Appendix: Response of a Ca 4s² model to changes in core polarisation

Two valence electrons polarise a closed-shell Ca²⁺ core. How do the 4s² energy, the 4s4p singlet–triplet splitting and the 4s² → 4s4p dipole amplitude respond when (a) the dielectronic term is removed, (b) the core polarisability rises, or (c) the cut-off radius of the core field rises? And (d), how does the shift of a single Rydberg electron respond to its angular momentum and to the core charge?

1. Effective operators

We use nonrelativistic atomic units, with the nucleus fixed at the origin and vectors in bold. Let the valence electrons at 𝐫ᵢ lie outside the core electrons at 𝐫_c. The monopole part of their repulsion is included in the core charge Z, and multipoles above the dipole are dropped. The dipole part is −𝐃·𝐅, where 𝐃 = −Σ 𝐫_c is the core dipole and 𝐅 = Σ 𝐫ᵢ/rᵢ³ is the field of the valence electrons at the nucleus. A uniform external field 𝐅₀ adds −𝐃·𝐅₀ + 𝐅₀·Σ 𝐫ᵢ.

The core ground state |0⟩ is spherical, so the first-order core energy vanishes. The adiabatic premise is that valence energy differences and the frequency of 𝐅₀ can be dropped against the core excitation energies ω_k. Second-order perturbation theory then gives

−Σ_k |⟨k|𝐃·(𝐅 + 𝐅₀)|0⟩|²/ω_k = −(α/2)|𝐅 + 𝐅₀|²,

where α = (2/3) Σ_k |⟨k|𝐃|0⟩|²/ω_k is the core polarisability. The part independent of 𝐅₀ is the core-polarisation potential. For two electrons,

V = −(α/2)|Σ 𝐫ᵢ/rᵢ³|² = −α/(2r₁⁴) − α/(2r₂⁴) − α 𝐫₁·𝐫₂/(r₁³r₂³).  (1)

The last term is the dielectronic term. The cross term −α𝐅·𝐅₀ combines with 𝐅₀·Σ 𝐫ᵢ, so each electron couples to the external field through the screened operator

𝐫_eff = 𝐫(1 − α/r³).  (2)

The remainder, −αF₀²/2, shifts all valence levels equally.

2. The two-electron model

Each electron moves in the potential −Z/r + b_l/r² with Z = 2. For s and p waves, b_l is fixed by l(l+1) + 2b_l = ν_l(ν_l − 1). The lowest reduced radial functions, taken positive and normalised, and their energies are

P_l ∝ r^(ν_l) exp(−Zr/ν_l),  ε_l = −Z²/(2ν_l²).

They represent 4s and 4p, with assumed values ν_s = 2.2 and ν_p = 2.5, and the valence space is restricted to these orbitals. We assume α = 3 and set an electron's contribution to 𝐅 to zero inside an assumed radius ρ = 2. All numbers below belong to this model and are not properties of real calcium.

Equations (1) and (2) enter through three integrals, taken from ρ to ∞:

u_s = ∫ P_s² r⁻⁴ dr,  u_p = ∫ P_p² r⁻⁴ dr,  q = ∫ P_s P_p r⁻² dr.

The valence repulsion enters through the Slater integrals

I_k(ab) = ∬ P_a(r₁)P_b(r₁) P_a(r₂)P_b(r₂) r_<^k / r_>^(k+1) dr₁dr₂,

where r_< and r_> are the smaller and larger radius. We write G = I₁(sp).

With γ the angle between the electrons, the ¹S configurations 4s² and 4p² have angular functions 1/(4π) and √3 cos γ/(4π). The dielectronic term is proportional to cos γ, whose diagonal angular elements vanish by parity and whose off-diagonal element is 1/√3. The diagonal energies A, B and the coupling K are therefore

A = 2ε_s + I₀(ss) − αu_s,
B = 2ε_p + I₀(pp) + (2/5)I₂(pp) − αu_p,
K = (G − αq²)/√3.  (3)

With Δ = B − A, the lower level, labelled 4s², is

Ψ = cos θ |4s²⟩ − sin θ |4p²⟩,  tan 2θ = (2/Δ)K,
E = (A + B)/2 − √(Δ²/4 + K²).  (4)

The 4s4p states (s p_z ± p_z s)/√2, singlet and triplet respectively, have exchange energies ±(G − αq²)/3. Their splitting is

W = E(¹P) − E(³P) = (2/√3)K.  (5)

The z component of (2), summed over both electrons, connects Ψ to the singlet with amplitude

M = √(2/3) d (cos θ − sin θ/√3) = (2√2/3) d cos(θ + π/6),
d = ∫₀^∞ P_s r P_p dr − αq.  (6)

The reference values in atomic units are u_s = 0.0119, u_p = 0.00935, q = 0.0791, G = 0.170, Δ = 0.179, K = 0.0874, d = 2.97 and M = 1.72. Both K and Δ are positive, and θ = 0.387 rad. Measured from the bare core, E = −16.1 eV, and W = 2.75 eV.

3. Predictions by reasoning

Differentiating (4)–(6) gives the first-order responses

δE = cos²θ δA + sin²θ δB − sin 2θ δK,
δθ = (Δ δK − K δΔ)/(Δ² + 4K²),
δW = 2δK/√3,
δM/M = δd/d − tan(θ + π/6) δθ.  (7)

The two terms of δM/M will be called the screening and mixing contributions.

(a) Remove the dielectronic term, keeping d fixed. The minus sign in Ψ favours negative cos γ, so the electrons tend to lie on opposite sides of the core, where their fields partly cancel. The dielectronic term is thus repulsive in this state, with expectation value αq² sin 2θ/√3, which would vanish in a pure 4s² configuration. Removing it should lower E by 206 meV. Since δK = αq²/√3 is positive, W widens by 2αq²/3, θ rises and M falls.

(b) Raise α by 5%. By (1), δE = −(δα/2)⟨|𝐅|²⟩ is negative. Explicitly,

δE = −δα (u_s cos²θ + u_p sin²θ − q² sin 2θ/√3),

and the dielectronic part cancels 21.9% of the one-electron part. The coupling K falls, so W narrows. Because u_s > u_p, the gap Δ widens, and both changes reduce θ. The amplitude M then has opposing contributions: −0.400% from screening and +0.267% from mixing. Screening is the larger, so M should fall.

(c) Raise ρ by 5%. A shell of thickness δρ stops polarising the core, so

δu_l = −P_l(ρ)² δρ/ρ⁴,  δq = −P_s(ρ)P_p(ρ) δρ/ρ².

The loss of one-electron attraction raises E by 151 meV, and the loss of dielectronic repulsion lowers it by 31.2 meV, so E should rise. Here δK = −2αq δq/√3 is positive, and W widens. Because P_s(ρ) > P_p(ρ), the gap Δ narrows, and both changes increase θ. Screening contributes +0.605% to δM/M and mixing contributes −1.05%. Mixing is now the larger, so M should fall again.

4. Calculation

Each change is now inserted in full into (3)–(6). The recalculated differences stand below the predictions of (7).

Change | δE (meV) | δW (meV) | δθ (mrad) | δM/M (%)
(a) predicted | -206.13 | 340.8 | 31.02 | -3.992
(a) recalculated | -212.30 | 340.8 | 29.21 | -3.802
(b) predicted | -36.67 | -17.0 | -2.08 | -0.132
(b) recalculated | -36.70 | -17.0 | -2.08 | -0.133
(c) predicted | 119.79 | 51.6 | 8.16 | -0.445
(c) recalculated | 109.83 | 48.7 | 7.51 | -0.381

Every predicted sign is confirmed. In (a) and (b) the matrix (3) is linear in the change, so the two values of δW coincide. In those cases the predicted energy is also the expectation value of the new Hamiltonian in the old state, and the variational principle places the recalculated energy below it. Cases (b) and (c) move d in opposite directions yet both reduce M, so the screened radial integral alone does not fix the sign of the response.

The relative change δM/M in case (c) is plotted against larger increases of the cut-off radius, starting from ρ = 2 at fixed α = 3, together with the prediction of (7) and the separate effects of changing only d (screening) or only θ (mixing) in (6). Mixing dominates at first, so M falls as predicted. The mixing effect levels off sooner than the screening effect, however, so the recalculated M passes through a minimum and eventually rises above its reference value.

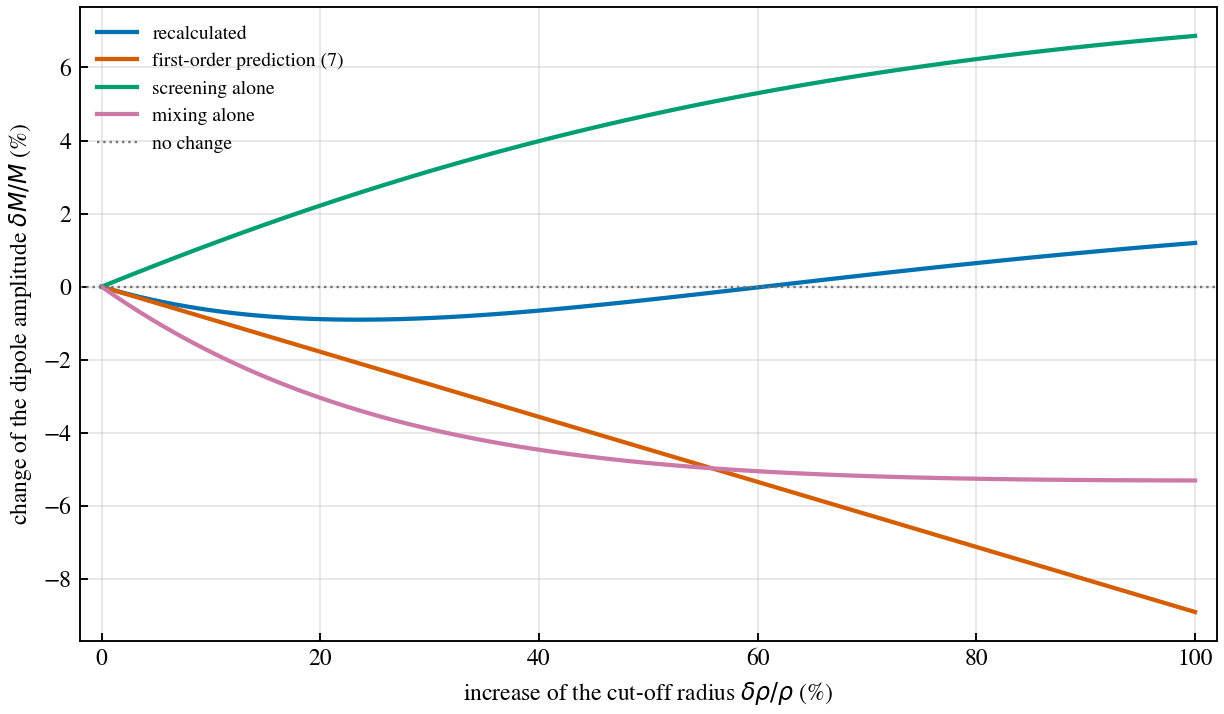

5. A single Rydberg electron

For (d), remove one electron, which eliminates the dielectronic term, and place the other in a hydrogenic orbital (n, l) with b_l = 0. First let ρ → 0. Near the origin the integrand of ⟨r⁻⁴⟩ behaves as r^(2l−2), so convergence requires l ≥ 1. Lengths scale as 1/Z, so the downward shift should grow as Z⁴ at fixed α. Lowering l weakens the centrifugal barrier and should also deepen the shift.

The hydrogenic moments ⟨r⁻²⟩ = Z²/[n³(l+1/2)] and ⟨r⁻³⟩ = Z³/[n³l(l+1/2)(l+1)] enter Kramers' relation,

2(l−1/2)(l+3/2)⟨r⁻⁴⟩ = 3Z⟨r⁻³⟩ − (Z²/n²)⟨r⁻²⟩.

The first-order shift −(α/2)⟨r⁻⁴⟩ is then

E_pol = −(α/2) Z⁴ [3n² − l(l+1)] / [2n⁵(l−1/2) l (l+1/2)(l+1)(l+3/2)].  (8)

For 5g with Z = 2, equation (8) gives −3.32 meV. Changing to 5f multiplies this by 4.20, giving −13.9 meV. Keeping 5g and raising Z to 3 multiplies it by 5.06, giving −16.8 meV.

Restoring the cut-off removes part of a positive integrand and so reduces each magnitude. Integration from ρ outward gives −3.31, −12.9 and −16.6 meV in the same order, so both changes still deepen the shift.